\section*{How does the absorption of a graphene sheet respond?}

Model suspended graphene as an undoped Dirac sheet with two spins and two valleys, in vacuum. Linearly polarised light of photon energy $E=\hbar\omega=0.5$ eV arrives at normal incidence. The electrons are independent, the valence band is full and the conduction band is empty. The absorbed fraction $A$ is taken to lowest order in the fine-structure constant $\alpha$, so the field at the sheet is the incident field. You will change one condition at a time and predict $A$ before calculating it.

\subsection*{The starting point}

Allow for a full gap $\Delta$, which is zero at the start. One valley has
\begin{equation}
H=\hbar v(k_x\sigma_x+k_y\sigma_y)+\tfrac{\Delta}{2}\sigma_z ,\qquad
\varepsilon_\pm=\pm\sqrt{(\hbar vk)^2+\Delta^2/4}.
\end{equation}
The other valley has $k_x\to-k_x$ and contributes equally.

A field $F_0\cos\omega t$ along $x$ couples through $ev\sigma_x$ times the vector potential. The absorbing part of this coupling has magnitude $evF_0/(2\omega)$. Three ingredients remain.

\textbf{Transition strength.} Let $\mathbf n$ be the unit vector along which the spinor of the upper state points. Then $|\langle +|\sigma_x|-\rangle|^2=1-n_x^2$. At resonance $\varepsilon_+=E/2$, so $n_z=\Delta/E$, and averaging over the direction of $\mathbf k$ gives
\begin{equation}
\overline{|\langle +|\sigma_x|-\rangle|^2}=\tfrac12\left(1+\frac{\Delta^2}{E^2}\right).
\end{equation}

\textbf{Resonant pairs.} Per area, energy and flavour (one spin in one valley), their density for $E>\Delta$ is
\begin{equation}
\int\frac{k\,dk}{2\pi}\,\delta(2\varepsilon_+-E)=\frac{E}{8\pi\hbar^2v^2}.
\end{equation}

\textbf{Incident intensity.} This is $\epsilon_0cF_0^2/2$.

Fermi's golden rule with four flavours, multiplied by $E$ and divided by the intensity, gives
\begin{equation}
A=\frac{E\,\dfrac{2\pi}{\hbar}\left(\dfrac{evF_0}{2\omega}\right)^2\dfrac12\left(1+\dfrac{\Delta^2}{E^2}\right)\dfrac{4E}{8\pi\hbar^2v^2}}{\epsilon_0cF_0^2/2}
=\pi\alpha\left(1+\frac{\Delta^2}{E^2}\right),\qquad E>\Delta ,
\end{equation}
where $\alpha=e^2/(4\pi\epsilon_0\hbar c)$. For $E<\Delta$ no pair is resonant and $A=0$. The gapless sheet therefore absorbs $\pi\alpha=2.29$ \%.

\subsection*{Change 1: faster electrons}

Multiply $v$ by an assumed factor of 1.1, equally in both in-plane directions. \emph{Stop and predict: does $A$ rise, fall or stay?}

\textbf{Reason.} Faster electrons couple more strongly to the field. But a steeper cone has fewer states at a given energy. The first effect scales as $v^2$, the second as $1/v^2$.

\textbf{Calculate.} The squared coupling rises by 21 \% and the density of pairs falls by 17.4 \%. Their product is unchanged, so $A$ stays at 2.29 \%.

\subsection*{Change 2: open a small gap}

Restore $v$ and open an assumed gap of 0.2 eV, still below the photon energy. \emph{Stop and predict: a gap removes states near the Dirac point. Does it reduce $A$?}

\textbf{Reason.} The photon uses states at $\pm E/2$, outside the gap. The resonant ring in $k$-space shrinks, but the band slope there shrinks in the same proportion, so the density of pairs is unchanged. The spinor, meanwhile, tilts out of the plane. This lowers the average of $n_x^2$ and strengthens the transition. Absorption must rise.

\textbf{Calculate.} The relative rise is $(\Delta/E)^2=16$ \%, and $A$ becomes 2.66 \%.

\subsection*{Change 3: widen the gap}

Now take an assumed gap of 0.4 eV, twice the last one. \emph{Stop and predict: does the rise double?}

\textbf{Reason.} The correction is quadratic in $\Delta$, so it quadruples.

\textbf{Calculate.} The rise over the gapless sheet is 64 \%, giving $A=3.76$ \%.

Go on to an assumed gap of 0.6 eV. \emph{Does the trend continue?} No: the gap now exceeds the photon energy, no pair is resonant, and $A=0$.

The absorbed fraction starts out flat at the gapless value and climbs ever more steeply towards twice that value as $\Delta$ approaches $E$. The plot shows $A$ against the gap for cold electrons, with the photon energy held at 0.5 eV, and the vertical lines mark the two gaps that still absorb. The curve is drawn only up to $\Delta=E$, because beyond it $A=0$.

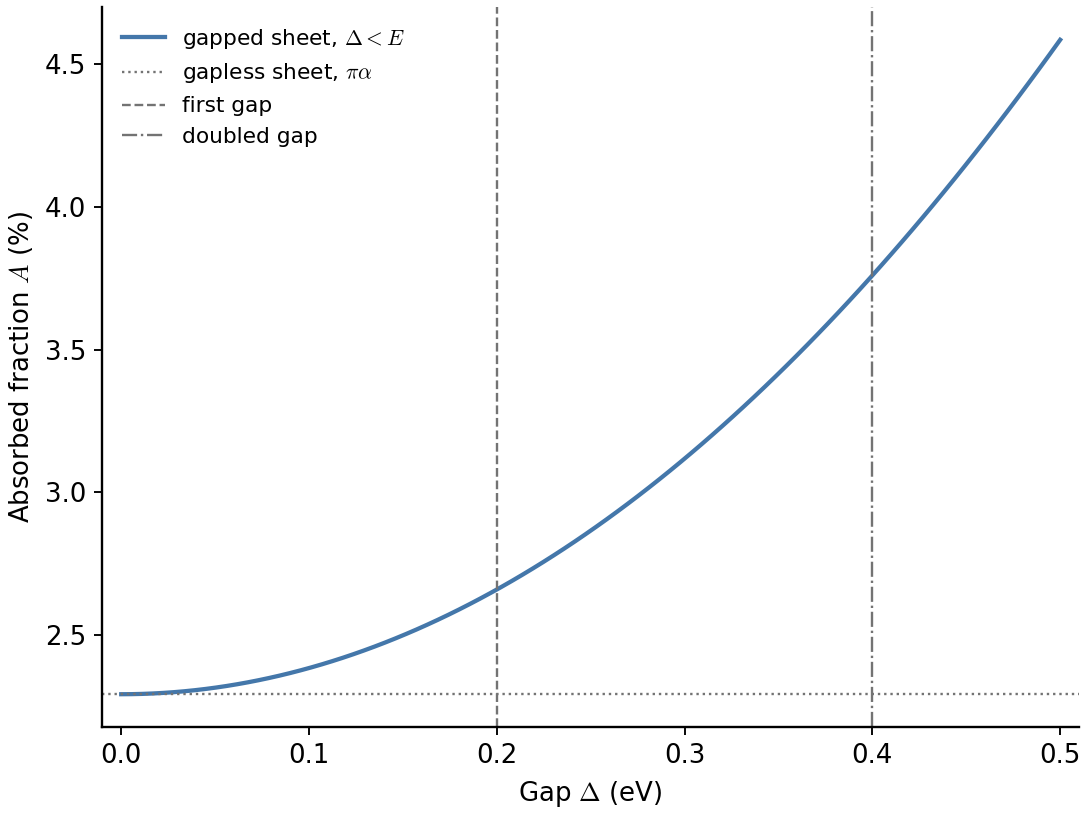

\subsection*{Change 4: heat the electrons}

Close the gap again and heat the electrons to 1000 K, with the chemical potential at the Dirac point. \emph{Stop and predict the sign.}

\textbf{Reason.} Heat empties some initial states and fills some final ones. Stimulated emission also returns energy to the light. Both effects lower $A$.

\textbf{Calculate.} With Fermi occupations $f_v$ at $-E/2$ and $f_c$ at $+E/2$, absorption minus stimulated emission carries the factor
\begin{equation}
f_v(1-f_c)-f_c(1-f_v)=f_v-f_c=\tanh\frac{E}{4k_BT}.
\end{equation}
This equals 0.896, so $A$ falls by 10.4 \% of its cold value, to 2.05 \%.